# One Steady Coverage under Linear Suppressor Burial

A polypropylene glycol suppressor adsorbs on a growing metal surface, slows the growth beneath it, and is buried by that same growth. More coverage means slower growth, and slower growth means less burial per adsorbed molecule. This guide determines whether that feedback can produce two stable coverages under identical conditions.

## Premises

Let $\theta$ be the fraction of adsorption sites occupied, uniform over the surface, with $0\le\theta\le1$.

1. Suppressor adsorbs on free sites at the rate $kc(1-\theta)$, where $c$ is its concentration at the interface.
2. The growth speed is linear in coverage: $v(\theta)=v_0(1-\theta)+v_1\theta$. Here $v_0$ belongs to the bare surface and $v_1$ to the fully covered one.
3. Burial is the sole loss. Growth by a thickness $dh$ removes the coverage $q\theta\,dh$, so $q$ is an inverse length.
4. The interfacial concentration and the potential are fixed. Then $k,c,q,v_0,v_1$ are constants; all are positive, and $v_0>v_1$.

Since $dh=v(\theta)\,dt$, the coverage balance is

$$\frac{d\theta}{dt}=kc(1-\theta)-q\theta\,[v_0(1-\theta)+v_1\theta].$$

## Step 1: Reduce the number of parameters

**Predict:** five constants appear. How many dimensionless combinations are enough to fix the steady coverage?

Divide the balance by $qv_0$ and define

$$\tau=qv_0t,\qquad a=\frac{kc}{qv_0},\qquad r=\frac{v_1}{v_0}.$$

The premises give $a>0$ and $0<r<1$. The balance becomes

$$\frac{d\theta}{d\tau}=g(\theta),\qquad g(\theta)=a(1-\theta)-\theta[(1-\theta)+r\theta].$$

Two combinations remain: $a$ compares adsorption with burial, and $r$ measures how much growth survives full coverage. Expanding the products gives

$$g(\theta)=a-(1+a)\theta+(1-r)\theta^2.$$

This is a quadratic whose leading coefficient $1-r$ is positive.

## Step 2: Count the steady states

**Predict:** what are the signs of $g$ on the empty surface and on the full one?

Substitution gives

$$g(0)=a>0,\qquad g(1)=a-(1+a)+(1-r)=-r<0.$$

An empty surface gains coverage and a full surface loses it. Because $g$ is continuous, the intermediate value theorem places at least one root between 0 and 1.

**Predict:** could there be a second root in the same interval?

Because $1-r>0$, $g(\theta)\to+\infty$ as $\theta\to+\infty$. Since $g(1)<0$, there is also a root above 1. A quadratic has at most two real roots, and both are now located: one between 0 and 1, the other above 1. Hence exactly one steady coverage lies in the physical interval.

## Step 3: Find the steady coverage

The discriminant of the quadratic is

$$D=(1+a)^2-4a(1-r)=(1-a)^2+4ar.$$

The last form is positive because $a$ and $r$ are positive. Call the smaller root $\theta_s$ and the larger one $\theta_u$:

$$\theta_s=\frac{1+a-\sqrt D}{2(1-r)},\qquad \theta_u=\frac{1+a+\sqrt D}{2(1-r)}.$$

By Step 2, $\theta_s$ is the physical root. Multiply its numerator and denominator by $1+a+\sqrt D$ and use $(1+a)^2-D=4a(1-r)$:

$$\theta_s=\frac{2a}{1+a+\sqrt D}.$$

## Step 4: Test its stability

**Predict:** which sign must $g'(\theta_s)$ have for a small disturbance to decay?

Put $\theta=\theta_s+\delta$. To first order in $\delta$, the balance reads $d\delta/d\tau=g'(\theta_s)\,\delta$, so a negative slope gives decay. Differentiate the quadratic and insert the first form of $\theta_s$:

$$g'(\theta_s)=-(1+a)+2(1-r)\theta_s=-\sqrt D<0.$$

The steady coverage is therefore linearly stable. In ordinary time, a small disturbance decays at the rate

$$\lambda=qv_0\sqrt D.$$

## Step 5: Follow large disturbances

**Predict:** does a surface that starts full reach the same coverage as one that starts empty?

Factor the quadratic as $g(\theta)=(1-r)(\theta_s-\theta)(\theta_u-\theta)$ and introduce

$$y=\frac{\theta-\theta_s}{\theta_u-\theta}.$$

The quotient rule, followed by the factored form of $g$, gives

$$\frac{dy}{d\tau}=\frac{\theta_u-\theta_s}{(\theta_u-\theta)^2}\,g(\theta)=-(1-r)(\theta_u-\theta_s)\,y=-\sqrt D\,y.$$

The last equality uses $\theta_u-\theta_s=\sqrt D/(1-r)$. With $y_0$ the initial value of $y$, the solution is

$$y=y_0e^{-\lambda t},\qquad \theta(t)=\frac{\theta_s+\theta_u y_0e^{-\lambda t}}{1+y_0e^{-\lambda t}}.$$

For an initial coverage $\theta_0$ between 0 and 1, inclusive,

$$1+y_0=\frac{\theta_u-\theta_s}{\theta_u-\theta_0}>0.$$

Thus $y_0>-1$. The factor $e^{-\lambda t}$ lies between 0 and 1 for $t>0$, so the denominator of $\theta(t)$ stays positive. As $t\to\infty$, $\theta(t)\to\theta_s$. Every physical starting coverage leads to the same steady state, which excludes bistability under the stated premises.

## Step 6: Locate the feedback

**Predict:** can the total burial rate fall as coverage rises, and would that create another steady state?

In scaled form the burial rate is $b(\theta)=\theta-(1-r)\theta^2$, with slope

$$b'(\theta)=1-2(1-r)\theta.$$

This slope decreases with $\theta$ and reaches $2r-1$ at full coverage. If $r<1/2$, burial therefore does fall with coverage near $\theta=1$. The count in Step 2 holds for every $r$ between 0 and 1, so even this falling branch adds no second physical steady state.

The plot below shows the scaled adsorption rate $a(1-\theta)$ for $a=1$ and the scaled burial rate $b(\theta)$ for $r=1/10$ and $r=3/5$. The burial curve for $r=1/10$ passes through a maximum and meets the adsorption line on its falling branch, while the one for $r=3/5$ rises throughout. Each burial curve crosses the line only once, at its steady coverage.

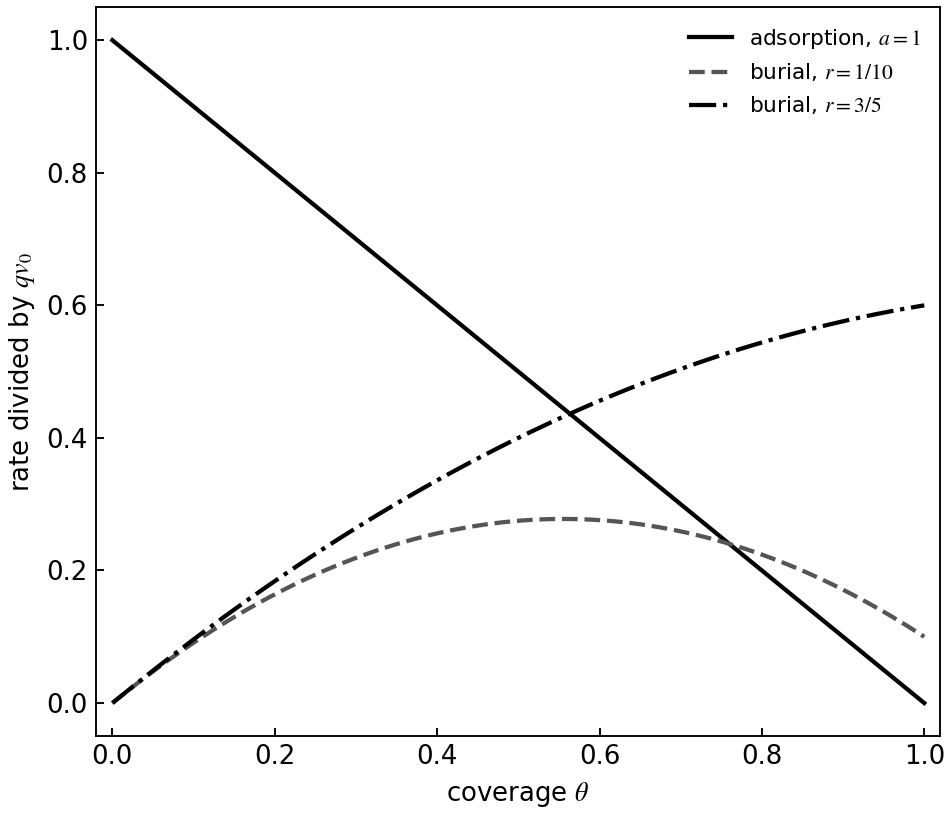

Here a suppressor is called *weak* if $r>1/2$. Its burial rate rises with coverage over the whole physical interval.

**Predict:** does the steady coverage jump when the concentration is changed?

Differentiate $g(\theta_s)=0$ with respect to $a$ at fixed $r$. Since $\partial g/\partial a=1-\theta$,

$$\frac{d\theta_s}{da}=-\frac{1-\theta_s}{g'(\theta_s)}=\frac{1-\theta_s}{\sqrt D}>0.$$

With the other constants fixed, $a$ is proportional to $c$. The steady coverage thus rises smoothly with concentration, without a jump.

## Numerical illustration: a weak suppressor at high overpotential

Consider a model polypropylene glycol suppressor at 298 K and a cathodic overpotential of magnitude $\eta$ = 0.25 V. High overpotential is represented by keeping the forward exponential alone in each growth speed:

$$v_j=u_j\exp\!\left(\frac{\beta F\eta}{RT}\right),\qquad j=0,1.$$

Here $F$ is the Faraday constant and $R$ the gas constant. The following model parameters are assumed:

- transfer coefficient $\beta$ = 0.5, the same for the bare and the covered surface;
- speed prefactors $u_0$ = 0.02 nm/s and $u_1$ = 0.012 nm/s;
- burial coefficient $q$ = 0.05 nm$^{-1}$;
- adsorption coefficient $k$ = 1 m$^3$ mol$^{-1}$ s$^{-1}$.

The interfacial concentration is set to $c$ = 0.05 mol/m$^3$.

The growth speeds are $v_0$ = 2.60 nm/s and $v_1$ = 1.56 nm/s. They give $a$ = 0.385, $r$ = 0.600 and $D$ = 1.30. The value of $r$ exceeds $1/2$, so the model suppressor is weak in the sense defined above.

**Predict:** where do the two roots lie relative to full coverage?

The formulas give $\theta_s$ = 0.305 and $\theta_u$ = 3.16. The second root exceeds 1 and is not a coverage. At $\theta_s$ the growth speed is 2.28 nm/s, and adsorption and burial both proceed at 0.0348 s$^{-1}$.

The decay rate is $\lambda$ = 0.148 s$^{-1}$, which corresponds to a time constant $1/\lambda$ = 6.74 s. The solution from Step 5 gives these coverages for the two extreme starts:

| Time (s) | Initially empty | Initially full |
|---:|---:|---:|
| 0 | 0 | 1 |
| 10 | 0.2407 | 0.4990 |
| 40 | 0.3038 | 0.3070 |

The gap between the two histories is 0.26 at the first later time and 0.0032 at the second. Both histories approach the single stable coverage $\theta_s$ = 0.305 of this model.